\section*{Polysilicon islands on thermal oxide: the assumption of simultaneous nucleation}

\textbf{Problem.} In a model of polysilicon deposition on flat thermal oxide, potential nucleation sites form a random (Poisson) pattern of density $N$. Each island is a hemisphere whose radius grows at the constant speed $v$, and overlapping islands form the union of their hemispheres. The mean thickness $H$ is the film volume per substrate area. Put
\begin{equation}
R=vt,\qquad \ell=\frac{1}{\sqrt{\pi N}},\qquad X=\frac{R}{\ell},\qquad D(X)=e^{-X^2}\int_0^X e^{y^2}\,dy .
\end{equation}
(a) Find $H$ when all sites nucleate at $t=0$, and show where this assumption enters. (b) Let the nucleation times be independent and uniform between $0$ and $\tau$, and find the first correction. (c) Evaluate it for the assumed values $N=100\ \mu\mathrm{m}^{-2}$, $v=0.2$ nm/s and $\tau=20$ s at $t=500$ s. (d) Decide whether the thickness lag $L=R-H$ still vanishes at late times.

\subsection*{(a) Simultaneous nucleation}

The film at a given point is thinner than $z$ if no island reaches height $z$ there. An island of radius $R$ reaches it if its centre lies within the lateral distance $\sqrt{R^2-z^2}$. The mean number of such centres is $\pi N(R^2-z^2)$, so the Poisson law gives
\begin{equation}
P(h<z)=e^{-\pi N(R^2-z^2)},\qquad 0<z<R .
\end{equation}
The assumption enters here: one radius $R$ serves for every island. Integrating $1-P$ over $z$ gives
\begin{equation}
H=R-\ell D(X),\qquad L_0=\ell D(X).
\end{equation}
With $u=(R-z)/\ell$, $D(X)=\int_0^X e^{-2Xu+u^2}du$. Its expansion for large $X$ is $D=1/(2X)+1/(4X^3)+\dots$, hence $L_0\simeq 1/(2\pi N R)$.

Since $D'=1-2XD$, the deposition rate is
\begin{equation}
\frac{dH}{dt}=v\,G(X),\qquad G(X)=2XD(X)\simeq 1+\frac{1}{2X^2}\quad (X\gg1).
\end{equation}
The rate therefore approaches $v$ from above. Differentiation gives $G'=2D+2X(1-G)$ and $G''=4(1-G)-2XG'$. A zero of $G'$ lies at $X_p=1.502$, where $G=1.285$. There $G''=4(1-G)<0$, so this point is a maximum.

\subsection*{(b) Nucleation spread over a time $\tau$}

A site nucleated at time $s$ carries an island of radius $R-w$, with $w=vs$ uniform between $0$ and $b=v\tau$. Sites buried before their nucleation time form no island, but they may be kept in the count. If an older island has already reached such a site, the triangle inequality places the fictitious hemisphere inside the older one at all later times. Thus $N$ remains the density of potential sites, and the Poisson law still applies.

Let $\beta=b/\ell$ and take $X>\beta$. The mean number $E$ of islands reaching depth $u$ below the height $R$ is the average of $(X-w/\ell)^2-(X-u)^2$ over $w$, with negative values replaced by zero:
\begin{equation}
E(u)=
\begin{cases}
\dfrac{u^2(3X-2u)}{3\beta}, & 0<u<\beta,\\
2Xu-u^2-X\beta+\dfrac{\beta^2}{3}, & \beta<u<X.
\end{cases}
\end{equation}
The lag is
\begin{equation}
L=\ell\int_0^X e^{-E(u)}\,du .
\end{equation}
For $\tau=0$ the exponent is $E_0=2Xu-u^2$. Outside the strip $u<\beta$, the first-order change is $E-E_0=-X\beta$. Inside the strip both exponents lie between $0$ and $2X\beta$. The strip has width $\beta$, so its special form changes the integral by order $\beta^2$ at fixed $X$. To first order,
\begin{equation}
L=\ell D(X)\,(1+X\beta)=L_0\,(1+\pi N R b).
\end{equation}
The first correction is therefore
\begin{equation}
\boxed{\;\delta L=\pi N R\,b\,L_0=\frac{v\tau}{2}\,G(X)\;}
\end{equation}
It equals the effect of delaying the whole thickness curve by the mean nucleation time $\tau/2$.

The same strip estimate holds for the derivative of the integral, so
\begin{equation}
\frac{1}{v}\frac{dH}{dt}=G(X)-\frac{\beta}{2}\,G'(X)+O(\beta^2).
\end{equation}
Since $G'(X_p)=0$ and $G''(X_p)\neq0$, the maximum moves to $X_p+\beta/2$ and keeps its height to first order. Spread nucleation delays the overshoot by $\tau/2$.

\subsection*{(c) Size in the polysilicon model}

The assumed values give $\ell=56.4$ nm and $b=4$ nm. At the stated time $R=100$ nm and $X=1.77$. The results are

\begin{center}
\begin{tabular}{ll}
lag for simultaneous nucleation, $L_0$ & $20.0$ nm\\
first correction, $\delta L$ & $2.51$ nm\\
relative correction, $\pi NRb$ & $12.6$ per cent\\
lag from the full integral, $L$ & $22.4$ nm
\end{tabular}
\end{center}

The first correction differs from the full change $L-L_0$ by $1.7$ per cent. The rate maximum, at $424$ s for simultaneous nucleation, is delayed by $10$ s to first order. These numbers belong to the model with its assumed parameters.

\subsection*{(d) The late lag}

When $X\gg1$ and $\pi NRb\ll1$, the result of part (b) becomes
\begin{equation}
L\simeq\frac{1}{2\pi N R}+\frac{v\tau}{2}.
\end{equation}
The constant second term does not establish a permanent lag, because the relative correction $\pi NRb$ grows with $R$. It would reach unity at $R=1/(\pi Nb)=796$ nm, where the first-order expansion no longer has a small parameter.

For fixed $\beta>0$ and $X\to\infty$, return to the full integral. In the region $u>\beta$, $E$ increases with $u$, so $E\ge X\beta-2\beta^2/3$. The contribution from this region is at most $X e^{-X\beta+2\beta^2/3}$, which vanishes exponentially. In the strip put $u=p\sqrt{\beta/X}$. Then $E\to p^2$, while $E\ge p^2/3$ bounds the integrand, and
\begin{equation}
L\simeq \ell\sqrt{\frac{\beta}{X}}\int_0^\infty e^{-p^2}dp
=\frac12\sqrt{\frac{v\tau}{N R}} .
\end{equation}
The lag still vanishes, but as $R^{-1/2}$ instead of $R^{-1}$. Differentiating the integral for $L$ gives
\begin{equation}
\frac{1}{v}\frac{dH}{dt}=1+\int_0^X\frac{\partial E}{\partial X}\,e^{-E}\,du-e^{-E(X)} .
\end{equation}
In the strip $\partial E/\partial X=u^2/\beta$. The remaining terms are exponentially small, so
\begin{equation}
\frac{dH}{dt}-v\simeq\frac{v}{4}\sqrt{\frac{v\tau}{N R^3}}>0 .
\end{equation}
The return to $v$ from above thus survives a finite nucleation period. Simultaneous nucleation is needed for the law $L\simeq1/(2\pi NR)$, but not for the vanishing of the lag.

The first-order lag levels off at late times, whereas the lag from the full integral keeps falling and approaches the $R^{-1/2}$ law. The figure shows both against the deposition time $t=R/v$, together with the lag $L_0$ for simultaneous nucleation, for $N=100\ \mu\mathrm{m}^{-2}$, $v=0.2$ nm/s and $\tau=20$ s. The vertical line marks the time at which the relative correction $\pi NRb$ reaches unity.

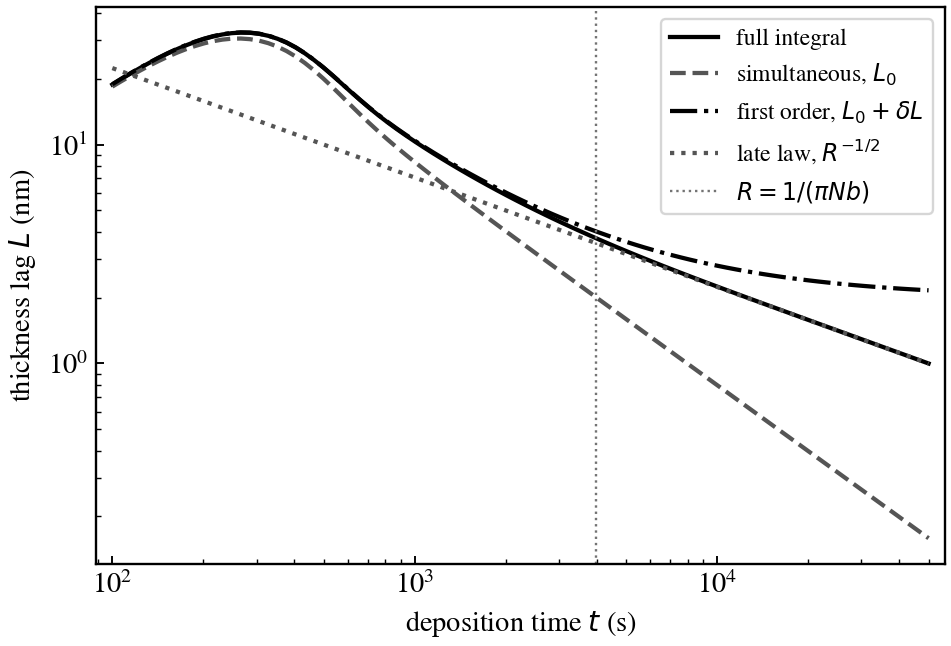

